**Output capacitance of an abrupt junction: charge, energy and scaling**

Model the output capacitance of a SiC MOSFET as a one-sided abrupt junction with uniform drift doping N, area A, permittivity ε and built-in voltage φ, in the depletion approximation. V ≥ 0 is the drain-source voltage, q the elementary charge and C = dQ/dV the differential capacitance. Q and E are the charge and energy added from 0 to V.

**Dimensional analysis**

While the depletion width W = √[2ε(V + φ)/(qN)] is below the drift thickness d,

C(V) = εA/W = K/√(V + φ), with K = A√(qεN/2).

Define the equivalent capacitances C_Q = Q/V and C_E = 2E/V². The ratios C_Q/C(V) and C_E/C(V) are dimensionless, so they depend on V/φ alone. For φ → 0 they become pure numbers, which integration supplies:

Q = ∫C dv = 2·K√V = 2·C(V)V

E = ∫vC dv = (2/3)K V^(3/2) = (2/3)C(V)V² = QV/3

Hence C_Q = 2·C(V) and C_E = (4/3)C(V). Doubling V multiplies Q by √2 and E by 2√2. Both scale as A√(εN).

**Small and large V/φ**

With φ retained, the integrals are

Q = 2·K[√(V + φ) − √φ]

E = K[(2/3)(V + φ)^(3/2) − 2φ√(V + φ) + (4/3)φ^(3/2)].

Setting s = √(1 + V/φ) and dividing by C(V)V and C(V)V²/2 gives

C_Q/C(V) = 2·s/(s + 1)

C_E/C(V) = (4/3)[1 − 1/(s + 1)²].

- V ≪ φ: s ≈ 1 + V/(2φ), so the ratios are 1 + V/(4φ) and 1 + V/(6φ) to first order.
- V ≫ φ: s ≈ √(V/φ), so they are 2[1 − √(φ/V)] and (4/3)[1 − φ/V] to leading correction.

Define each crossover as the midpoint between the two limits. The charge ratio reaches 3/2 at s = 3, or V = 8φ. The energy ratio reaches 7/6 at s = 2√2 − 1, or V = (8 − 4√2)φ.

The energy ratio closes in on its limit 4/3 at much smaller V/φ than the charge ratio does on its limit 2. Both ratios are plotted against V/φ for a drift layer that is not fully depleted, where no other parameter enters. Horizontal lines mark the limits for V ≫ φ, vertical lines the two crossovers.

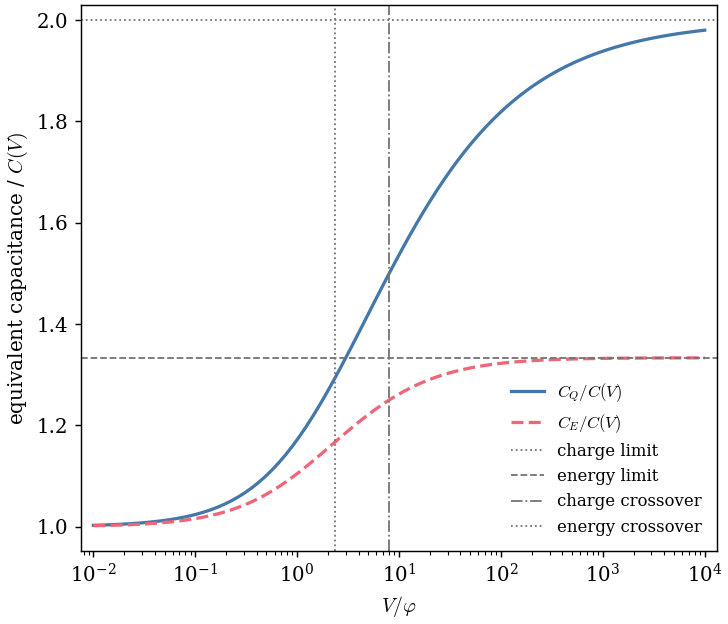

**Thin or lightly doped drift layer**

Depletion reaches a heavily doped substrate at V_d = qNd²/(2ε) − φ. Neglect depletion in the substrate and set φ = 0. Above V_d, C stays at εA/d, and integrating in two pieces gives

C_Q/C = 1 + V_d/V

C_E/C = 1 + V_d²/(3V²).

At V = V_d these equal 2 and 4/3; for V ≫ V_d both tend to 1. Since V_d ∝ Nd²/ε here, lowering N or d, or raising ε, moves the device towards constant capacitance.

**Numbers at 1800 V**

Assumed model parameters are φ = 3 V, relative permittivity 10, N = 3 × 10¹⁵ cm⁻³, A = 0.2 cm² and d = 30 µm. The choice of φ keeps qφ below the 4H-SiC band gap of 3.26 eV (compiled value, Deguchi 2016).

- Crossovers: 24 V for charge, 7.03 V for energy
- W = 25.8 µm and V_d = 2440 V, so the drift layer is not fully depleted
- C(V) = 68.7 pF, C_Q = 132 pF, C_E = 91.5 pF
- Q = 238 nC, E = 148 µJ

The limiting formulas overestimate Q by the fraction 1/s, here 4.1 %, and E by 1/[s(s + 2)], here 0.15 %.

Charging from zero through a resistor from a constant source V draws QV and dissipates QV − E = 280 µJ. Discharging through the channel then dissipates E, so the full cycle costs QV = 428 µJ.